# Critical bias duty for a nitride spacer etch over silicon

A silicon nitride spacer layer lies on silicon and is etched in a CH₃F/O₂ plasma. The plasma stays on while the wafer bias is pulsed. With bias on, a horizontal surface loses material. With bias off, it gains a film. The duty $d$ is the fraction of each period $T$ with bias on.

**Question.** The process runs at a duty where nitride is etched and silicon is protected. One condition is then changed: the deposition rate, the ion energy, all rates together, the pulse period, or the duty. In which direction, and how far, do the limits of the duty and the etch rate move?

## Model and result

The index $i$ is N for nitride and S for silicon. The premises are:

- With bias off, film grows on surface $i$ at the net rate $D_i>0$. Film thickness means film volume per area, so it may be less than one atomic layer.
- With bias on, film over solid $i$ is removed at the net rate $E_i>0$, which may depend on the solid below. The solid is attacked once its film is gone.
- Both rates are constant within their phase, from cycle to cycle, and over the film thicknesses reached.
- The solid is counted in film-equivalent thickness: 1 nm of it is the amount removed in the time that 1 nm of film over it would take. Bare nitride therefore recedes at $k_\mathrm{N}E_\mathrm{N}$ in actual nitride thickness, where $k_\mathrm{N}$ is a conversion factor.

Let a cycle begin with the off phase on a film-free surface. This phase deposits $(1-d)D_iT$, and the on phase can remove $dE_iT$. The difference, divided by $T$, is the net rate, positive for removal:

$$G_i=dE_i-(1-d)D_i=(D_i+E_i)(d-d_i),\qquad d_i=\frac{D_i}{D_i+E_i}.$$

If $d>d_i$, the film is cleared after the on-time $(1-d)D_iT/E_i$. The rest of the on phase removes $G_iT$ of the solid. If $d<d_i$, film is left at the end of the cycle and grows by $|G_i|T$ in each further cycle. So $d_i$ is the critical duty for net etching.

When $d_\mathrm{N}<d_\mathrm{S}$, each duty between these two values etches nitride and leaves film on silicon. This interval is the duty window.

## The starting point

The calculation uses a model system. The assumed rates are $E_\mathrm{N}$ = 1.0 nm/s, $D_\mathrm{N}$ = 0.25 nm/s, $E_\mathrm{S}$ = 0.6 nm/s and $D_\mathrm{S}$ = 0.4 nm/s. The conversion factor is assumed to be $k_\mathrm{N}$ = 0.8 and is kept fixed in all cases. All results below belong to this model.

The critical duties are $d_\mathrm{N}$ = 0.200 and $d_\mathrm{S}$ = 0.400. At the set duty $d$ = 0.3, the net rates are $G_\mathrm{N}$ = 0.125 nm/s and $G_\mathrm{S}$ = −0.100 nm/s. A nitride thickness $L$ = 10 nm is cleared in

$$t_\mathrm{clear}=\frac{L}{k_\mathrm{N}G_\mathrm{N}},$$

which gives 100 s.

Silicon is first exposed during an on phase. The remainder of that phase can remove at most $dE_\mathrm{S}T$, which is 0.00180 nm in film-equivalent thickness for $T$ = 10 ms. The next off phase deposits more film than an on phase can remove, so silicon is not attacked again. After 30 s of further etching, the film on silicon has grown to about 3 nm.

## Two rules for predicting the response

The critical duty depends on the ratio $D_i/E_i$. Differentiation gives

$$\frac{\partial d_i}{\partial\ln D_i}=d_i(1-d_i),\qquad \frac{\partial d_i}{\partial\ln E_i}=-d_i(1-d_i).$$

**Rule 1.** More deposition raises the critical duty, and faster removal lowers it.

**Rule 2.** For equal relative changes, the larger of two critical duties moves farther, provided both stay below $1/2$. The reason is that $x(1-x)$ increases with $x$ up to $x=1/2$.

## Change 1: more deposition with bias off

A lower O₂ share is assumed to multiply both deposition rates by 1.25 and to leave both removal rates unchanged.

**Reasoning.** By rule 1, both critical duties rise. By rule 2, the silicon limit rises farther, so the window widens. At fixed duty, nitride etching slows. Its net rate is a difference, and the deposition term $(1-d)D_\mathrm{N}$ is larger than $G_\mathrm{N}$. The relative loss of etch rate must therefore exceed the relative rise in deposition.

**Calculation.** If $D_i$ is multiplied by $f$, the new critical duty is

$$d_i'=\frac{fD_i}{fD_i+E_i}=\frac{f\,d_i}{1+(f-1)d_i}.$$

The nitride limit moves from 0.200 to 0.238, and the silicon limit from 0.400 to 0.455. The window width grows from 0.200 to 0.216. The nitride rate falls by 35 %, against a rise of 25 % in deposition. The clearing time becomes 154 s.

## Change 2: higher ion energy with bias on

The ion energy $\varepsilon$ is raised from $\varepsilon_0$ = 150 eV to 200 eV. The deposition rates stay fixed. The removal rates are assumed to follow a threshold law,

$$E_i(\varepsilon)=E_i(\varepsilon_0)\,\frac{\sqrt{\varepsilon}-\sqrt{\varepsilon_i}}{\sqrt{\varepsilon_0}-\sqrt{\varepsilon_i}},\qquad \varepsilon>\varepsilon_i,$$

with assumed thresholds $\varepsilon_\mathrm{N}$ = 30 eV and $\varepsilon_\mathrm{S}$ = 60 eV for removal over the two solids.

**Reasoning.** Both removal rates rise, so both critical duties fall. Their relative sensitivity is

$$\frac{d\ln E_i}{d\ln\varepsilon}=\frac{\sqrt{\varepsilon}}{2(\sqrt{\varepsilon}-\sqrt{\varepsilon_i})},$$

which is larger for the higher threshold. Silicon has the higher threshold and also the larger factor $d_i(1-d_i)$. Its limit therefore falls farther, and the window narrows. Nitride clears faster, while silicon comes closer to being etched.

**Calculation.** Removal over nitride speeds up by the factor 1.28, and removal over silicon by 1.42. The limits become $d_\mathrm{N}$ = 0.163 and $d_\mathrm{S}$ = 0.319, and the window width falls to 0.156. The clearing time drops to 59.8 s. The set duty is still inside the window, but the film on silicon now grows at 0.0242 nm/s instead of 0.100 nm/s.

The energy at which protection ends follows from $dE_\mathrm{S}(\varepsilon)=(1-d)D_\mathrm{S}$:

$$\varepsilon_\mathrm{max}=\left[\sqrt{\varepsilon_\mathrm{S}}+\left(\sqrt{\varepsilon_0}-\sqrt{\varepsilon_\mathrm{S}}\right)\frac{(1-d)D_\mathrm{S}}{d\,E_\mathrm{S}(\varepsilon_0)}\right]^2.$$

Here $E_\mathrm{S}(\varepsilon_0)$ is the starting rate. The result is 218 eV. Above this energy, silicon is etched at the set duty.

Ion energy $\varepsilon$ is varied in the plot of the two critical duties, with the deposition rates fixed at $D_\mathrm{N}$ = 0.25 nm/s and $D_\mathrm{S}$ = 0.4 nm/s and the thresholds at $\varepsilon_\mathrm{N}$ = 30 eV and $\varepsilon_\mathrm{S}$ = 60 eV. Both limits fall with rising energy, and the duty window between them narrows. The silicon limit meets the set duty of 0.3 at $\varepsilon_\mathrm{max}$, while the nitride limit stays below the set duty over the range shown.

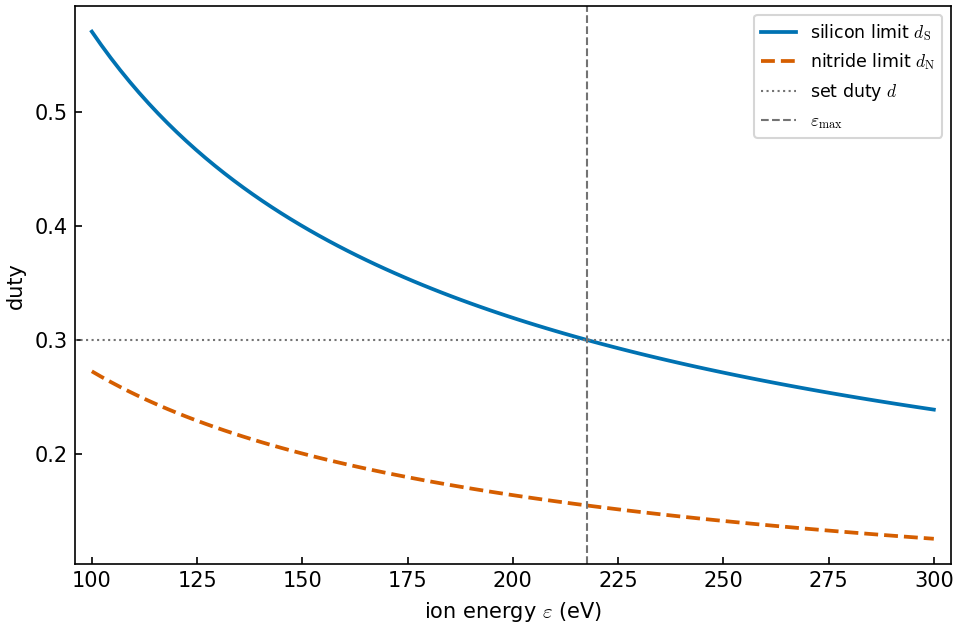

## Change 3: all rates rise together

A change in source power is assumed to multiply all four rates by 1.2.

**Reasoning.** The ratios $D_i/E_i$ do not change, so neither limit moves. Each net rate is linear in the rates and grows by the common factor.

**Calculation.** The limits remain 0.200 and 0.400. The nitride rate rises to 0.150 nm/s, and the clearing time falls to 83.3 s. Film growth on silicon also becomes faster, at 0.120 nm/s.

## Change 4: a shorter pulse period

With ideal switching, $G_i$ does not contain $T$, so a shorter period at fixed duty changes neither the limits nor the mean rates. Now let the bias reach the wafer after an assumed delay $\tau$ = 0.05 ms in each pulse, and let it end without delay. Deposition continues during the delay. The period is shortened from 10 ms to 1 ms at the same set duty.

**Reasoning.** The delay moves a fraction $\tau/T$ of the cycle from removal to deposition. This fraction grows as $T$ shrinks. The set duty must rise by the same fraction to compensate, for both materials. The window shifts upward and keeps its width, while nitride etching slows.

**Calculation.** For $d>\tau/T$, the balance is

$$G_i=\left(d-\frac{\tau}{T}\right)(D_i+E_i)-D_i,\qquad d_{i,\mathrm{set}}=d_i+\frac{\tau}{T}.$$

The shift $\tau/T$ increases from 0.00500 to 0.0500. At the short period, the limits of the set duty are 0.250 and 0.450. The clearing time rises from 105 s to 200 s.

## Change 5: a higher duty

The duty is raised from 0.3 to 0.45, with all other conditions as at the start and no delay.

**Reasoning.** The limits stay where they are, because neither contains $d$. Each net rate rises by $(D_i+E_i)\Delta d$. The new duty lies above the silicon limit, so the net rate on silicon changes sign and protection is lost.

**Calculation.** The nitride rate becomes 0.312 nm/s, and the silicon rate becomes 0.0500 nm/s, both in film-equivalent thickness. Their ratio for $d>d_\mathrm{S}$ is

$$\frac{G_\mathrm{N}}{G_\mathrm{S}}=\frac{D_\mathrm{N}+E_\mathrm{N}}{D_\mathrm{S}+E_\mathrm{S}}\;\frac{d-d_\mathrm{N}}{d-d_\mathrm{S}}.$$

It diverges as $d$ approaches $d_\mathrm{S}$ from above and decreases as $d$ rises, because $d_\mathrm{N}<d_\mathrm{S}$. At the new duty it is 6.25. With continuous bias it falls to $E_\mathrm{N}/E_\mathrm{S}$ = 1.67. The nitride clears in 40 s, but the silicon is then etched.

## The answers side by side

The limits refer to the set duty. A negative $G_\mathrm{S}$ means film growth on silicon.

| Case | Nitride limit | Silicon limit | $G_\mathrm{N}$ (nm/s) | $G_\mathrm{S}$ (nm/s) | Clearing time (s) |
|---|---:|---:|---:|---:|---:|
| Start | 0.200 | 0.400 | 0.125 | −0.100 | 100 |
| More deposition | 0.238 | 0.455 | 0.0813 | −0.170 | 154 |
| Higher ion energy | 0.163 | 0.319 | 0.209 | −0.0242 | 59.8 |
| All rates higher | 0.200 | 0.400 | 0.150 | −0.120 | 83.3 |
| Delay, long period | 0.205 | 0.405 | 0.119 | −0.105 | 105 |
| Delay, short period | 0.250 | 0.450 | 0.0625 | −0.150 | 200 |
| Higher duty | 0.200 | 0.400 | 0.312 | 0.0500 | 40 |

Among these cases, the higher duty alone gives a positive net rate on silicon. More deposition and a shorter period with delay strengthen the protection of silicon at the cost of clearing time. Higher ion energy saves clearing time at the cost of protection.